Question

Effective diffusion in a tilted washboard: why is there a giant peak at the critical force?

A colloidal sphere moves along a ring of equally spaced optical wells and is pushed round by a constant tangential force F. How do I get its long-time diffusion coefficient from the Langevin equation, for any shape of well and any F? How can that coefficient exceed the free one near the force at which the wells disappear? I would like to see where the powers of temperature in the height and width of the peak come from.

Answer

We will replace the position by a deformed coordinate in which the drift is constant. The diffusion coefficient then becomes a stationary average, and a rescaling of that average gives the powers of temperature.

1. Premises

Let x be the arc length along the ring, unwrapped so that it keeps counting from lap to lap. The lattice potential U(x) is smooth and has period L. On the unwrapped line the drive can be included in the potential:

V(x) = U(x) − Fx, so that V(x + L) = V(x) − FL.

Take a single particle in one-dimensional, overdamped motion, with a constant friction coefficient γ and Gaussian white noise from a bath at temperature T. With k the Boltzmann constant, write β = 1/(kT) and D₀ = kT/γ, the Einstein relation for the free particle. The Langevin equation is

dx = −D₀βV′(x) dt + √(2D₀) dW,   (1)

where W is a Wiener process with ⟨dW²⟩ = dt. The particle starts in the stationary state constructed in section 3. We want

v = lim ⟨x(t) − x(0)⟩/t,   D_eff = lim Var[x(t) − x(0)]/(2t),   (2)

both for t → ∞. The sign ∮ will mean an integral over one period L.

2. Two auxiliary functions

Define

I₊(x) = ∫₀ᴸ dy exp{β[V(x) − V(x − y)]},
I₋(x) = ∫₀ᴸ dy exp{β[V(x + y) − V(x)]}.   (3)

Both are positive. Both have period L, because the term −FL cancels in each difference of V.

They also have the same integral over a period. To see this, integrate I₊ over x first, at fixed y. The integrand is periodic in x, so we may shift x to x + y, which turns it into the integrand of I₋. Hence

Z = ∮ I₊ dx = ∮ I₋ dx.   (4)

Substituting z = x − y in the first function and z = x + y in the second gives

I₊(x) = exp[βV(x)] ∫ exp[−βV(z)] dz, with z from x − L to x,
I₋(x) = exp[−βV(x)] ∫ exp[βV(z)] dz, with z from x to x + L.

Differentiate with respect to x. The prefactors give +βV′I₊ and −βV′I₋. With q = exp(−βFL), the moving limits give 1 − q in the first case and q − 1 in the second. Therefore

I₊′ − βV′I₊ = 1 − q,   (5)
I₋′ + βV′I₋ = −(1 − q).   (6)

3. The stationary state

The Fokker–Planck equation belonging to (1) is ∂p/∂t = −∂J/∂x, with current J = −D₀(p′ + βV′p). For the position taken modulo L, a stationary density must be periodic, be normalised on one period and carry a current independent of x. By (4) and (6),

p(x) = I₋(x)/Z   (7)

meets all three conditions, with J = D₀(1 − q)/Z. We draw x(0) from this density, so x(t) modulo L has the density p at every time.

4. A coordinate with constant drift

For a smooth function h(x), Itô's formula applied to (1) reads

dh = D₀(h″ − βV′h′) dt + √(2D₀) h′ dW.

The bracket is the left side of (5) with h′ in place of I₊. We therefore choose

h′(x) = L I₊(x)/Z,   (8)

and the drift of h becomes the constant v₀ = D₀L(1 − q)/Z. The factor L/Z makes h(x + L) = h(x) + L. Thus h(x) − x is periodic and continuous, and so it is bounded.

Integrating dh over time and returning to x, we get

x(t) − x(0) = v₀t + M(t) + R(t),   M(t) = √(2D₀) ∫₀ᵗ h′ dW.

Here R(t) is the change of x − h(x) between times 0 and t, so |R| ≤ C for a constant C independent of t.

Since h′ is bounded, the Itô integral M has zero mean, and the Itô isometry gives its variance:

⟨M²⟩ = 2D₀ ∫₀ᵗ ⟨h′²⟩ dt = 2D₀t ∮ p h′² dx.

The second equality uses stationarity. The variance of the displacement is ⟨M²⟩ + Var R plus twice Cov(M, R). The term Var R is at most C². By the Cauchy–Schwarz inequality |Cov(M, R)| ≤ C√⟨M²⟩, which grows as √t. After division by t both terms vanish in the limit (2), leaving v = v₀ and D_eff = D₀ ∮ p h′² dx. Inserting (7) and (8) gives

v = D₀L(1 − q)/Z,   (9)

D_eff = D₀L² (∮ I₊² I₋ dx) / (∮ I₊ dx)³.   (10)

Under the premises of section 1 these hold for every F and every T > 0.

Two special cases follow directly. For U = 0 the functions I₊ and I₋ equal the same constant, and D_eff = D₀ at any force. For F = 0 we have I₊ = exp(βU) ∮ exp(−βU) dx and I₋ = exp(−βU) ∮ exp(βU) dx, so

D_eff = D₀L² / [∮ exp(βU) dx · ∮ exp(−βU) dx].

By Cauchy–Schwarz the denominator is at least L². An enhancement over D₀ therefore needs both the lattice and the tilt.

5. Rescaling near the critical tilt

The wells of V exist as long as U′(x) − F changes sign. For a positive drive they disappear at F_c = max U′. Add the premise of a generic cubic inflection: this maximum is reached at a single point per period, which we call x = 0, and μ = −U‴(0)/2 is positive. With ε = F − F_c,

V(x) = V(0) − εx − μx³/3 + O(x⁴).

Equating μℓ³ to kT defines a length ℓ, and with it a force f and a reduced tilt a:

ℓ = (kT/μ)^(1/3),   f = kT/ℓ = μ^(1/3) (kT)^(2/3),   a = ε/f.   (11)

From here on, ≃ means that the ratio of the two sides tends to 1 as kT → 0 at fixed U and fixed a.

The potential difference in I₊ can be written as

V(x) − V(x − y) = −εy − y m(x, y),

where m is the mean of F_c − U′ over the interval from x − y to x. Near x = y = 0,

m = μ(x² − xy + y²/3) + terms of third order.

Put x = ℓs and y = ℓu. At fixed s and u the third-order terms contribute O(ℓ) to the exponent in (3), which therefore tends to

Φ(s, u) = −au − u(s² − su + u²/3) = −au − u³/12 − u(s − u/2)².

To take this limit under the integrals we need a bound. On the rectangle |x| ≤ L/2, 0 ≤ y ≤ L, the function m is continuous, and it is positive except at the origin. There its leading quadratic form is positive definite. Hence m ≥ cμ(x² + y²) on the whole rectangle, with some c > 0 independent of T.

The scaled integrand is thus at most exp[−au − cu(s² + u²)], whose integral over u > 0 is at most a constant times 1/(1 + s²). This bound and its cube are integrable over s, so dominated convergence applies to both integrals in (10). The same argument holds for I₋, with s replaced by −s. We obtain

I₊ ≃ ℓK(s),   I₋ ≃ ℓK(−s),   K(s) = ∫₀^∞ exp[Φ(s, u)] du.   (12)

With dx = ℓ ds it follows that Z ≃ ℓ²A(a) and ∮ I₊² I₋ dx ≃ ℓ⁴B(a), where

A(a) = ∫ K(s) ds,   B(a) = ∫ K(s)² K(−s) ds,

both over the whole real line. Equation (10) becomes

D_eff/D₀ ≃ (L/ℓ)² G(a) = L² (μ/kT)^(2/3) G(a),   G = B/A³.   (13)

The function G contains no parameter of the potential or the bath other than a.

6. G has a peak of finite width

By the second form of Φ, K is a superposition of normalised Gaussians in s, with mean u/2, variance 1/(2u) and weight √(π/u) exp(−au − u³/12) du. Integrating over s and putting u = w² gives

A = 2√π ∫₀^∞ ρ(w) dw,   ρ(w) = exp(−aw² − w⁶/12).   (14)

For B, use ∂Φ/∂s + ∂Φ/∂u = −(a + s²). Multiplying by exp Φ and integrating over u yields K′ = 1 − (a + s²)K. Consequently

d[K(s)K(−s)]/ds = K(−s) − K(s).

The product K(s)K(−s) vanishes as s → −∞, so it equals the integral of K(−r) − K(r) over r < s. Multiply this by K(s) and integrate over s. After r → −r, the first term is the integral of K(s)K(r) over the half plane s + r > 0. The second is half the integral of K(s)K(r) over the whole plane, by symmetry between r and s. Their difference is

B = ½ ∬ K(s) K(r) sgn(s + r) ds dr.

Now insert the Gaussian superposition twice, with parameters u₁ and u₂. The sum s + r is Gaussian with mean (u₁ + u₂)/2 and variance (u₁ + u₂)/(2u₁u₂). The average sign of a Gaussian variable with mean ν and variance σ² is erf[ν/√(2σ²)], which here is erf[½√(u₁u₂(u₁ + u₂))]. With u₁ = w² and u₂ = z²,

B = 2π ∫₀^∞ ∫₀^∞ ρ(w) ρ(z) erf[½ wz √(w² + z²)] dw dz.   (15)

Since erf < 1, we have B < A²/2 and so AG < ½. As a → −∞, A grows without bound by (14), and G tends to zero.

For a → +∞, rescale w and z by 1/√a. The sixth powers then drop out, and erf ξ may be replaced by its leading term 2ξ/√π. To leading order A = π/√a and B = 3π/(8a^(5/2)), so G falls to zero as 3/(8π²a).

Being positive, continuous and zero at both ends, G has a maximum of finite width. Quadrature of (14) and (15) gives the maximum G* = 0.0339 at a = -0.19. Half that height is reached at a = -1.30 and a = 1.95. By (11) and (13), the limiting peak has the height and the full width at half height

(D_eff/D₀)_max ≃ 0.0339 L² μ^(2/3) (kT)^(−2/3),
ΔF ≃ 3.25 μ^(1/3) (kT)^(2/3).   (16)

These are the two powers you asked about. At fixed γ the peak value of D_eff itself goes to zero as (kT)^(1/3), while D₀ goes to zero as kT, so their ratio diverges.

Equation (9) shows what sets the height. The mean of U′ over a period is zero, so F_c > 0 and q → 0 in our limit. The time per period is then τ = L/v ≃ Aℓ²/D₀, and (13) can be written as D_eff ≃ (B/A²) L²/τ. The time scale is that of diffusion across the bottleneck of width ℓ, but each passage advances the particle by a full period L. This produces the factor (L/ℓ)².

7. A colloid on a ring lattice

Take a model system at T = 300 K with these assumed parameters: a sphere of radius b = 0.5 µm, a liquid of viscosity η = 0.001 Pa s, and a ring of radius 5 µm carrying 20 wells. The potential is U = U₀ sin(2πx/L), with an assumed amplitude U₀ = 50 kT. For the friction we assume Stokes' law for an unbounded liquid, γ = 6πηb.

Then L = 1.57 µm and D₀ = 0.439 µm²/s. The critical force is F_c = 2πU₀/L = 0.828 pN. With μ = ½U₀(2π/L)³, equation (11) gives ℓ = 85.5 nm and f = 0.0484 pN.

The table compares quadrature of the full formula (10) with the limit (13), at the forces F = F_c + af.

a | F in pN | D_eff/D₀ from (10) | D_eff/D₀ from (13)
−2 | 0.732 | 1.43 | 1.50
−1 | 0.780 | 8.04 | 8.12
0 | 0.828 | 11.5 | 11.3
1 | 0.877 | 8.77 | 8.28
2 | 0.925 | 6.21 | 5.62

At the critical force the model colloid drifts at v = 19.0 µm/s and spreads with D_eff = 5.07 µm²/s, which is 11.5 times the free value. Equation (16) gives a window of width ΔF = 0.157 pN.

For this potential (L/ℓ)² = 4π²(βU₀/2)^(2/3), so raising U₀/kT by a factor of 8, to 400, multiplies the limit (13) by 4. At the new critical force, (13) gives D_eff/D₀ = 45.2 and the full formula (10) gives 45.4. The enhancement computed from (10) has thus grown by a factor of 3.94, against the factor 4 of the two-thirds law.

The peak is lopsided, with a steep rise to its maximum at a = -0.19, just below the critical force, and a slow decay once the wells are gone. The curves show the limit (13) against the reduced tilt a for U₀ = 50 kT and U₀ = 400 kT; both have the shape of G(a) and differ only by the factor 4 in height. The points from the full formula (10), the five of the table for the smaller amplitude and the one at F_c for the larger, lie close to their curves.

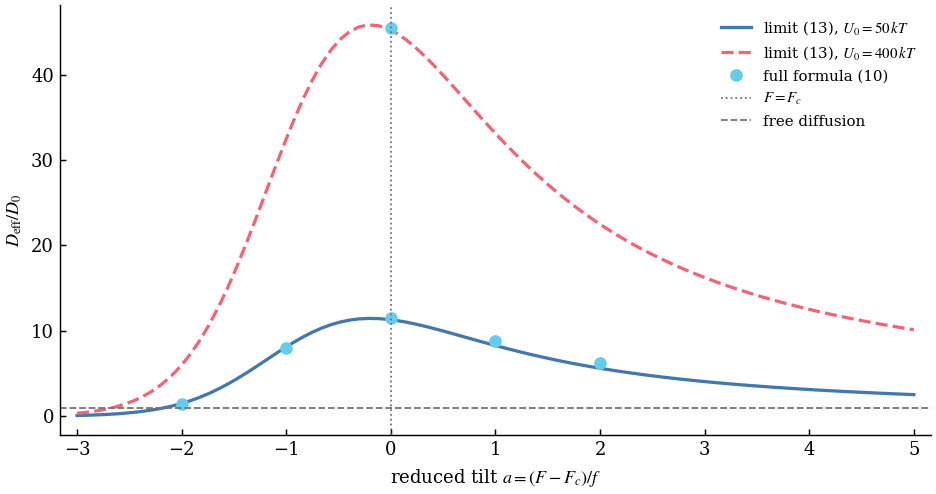

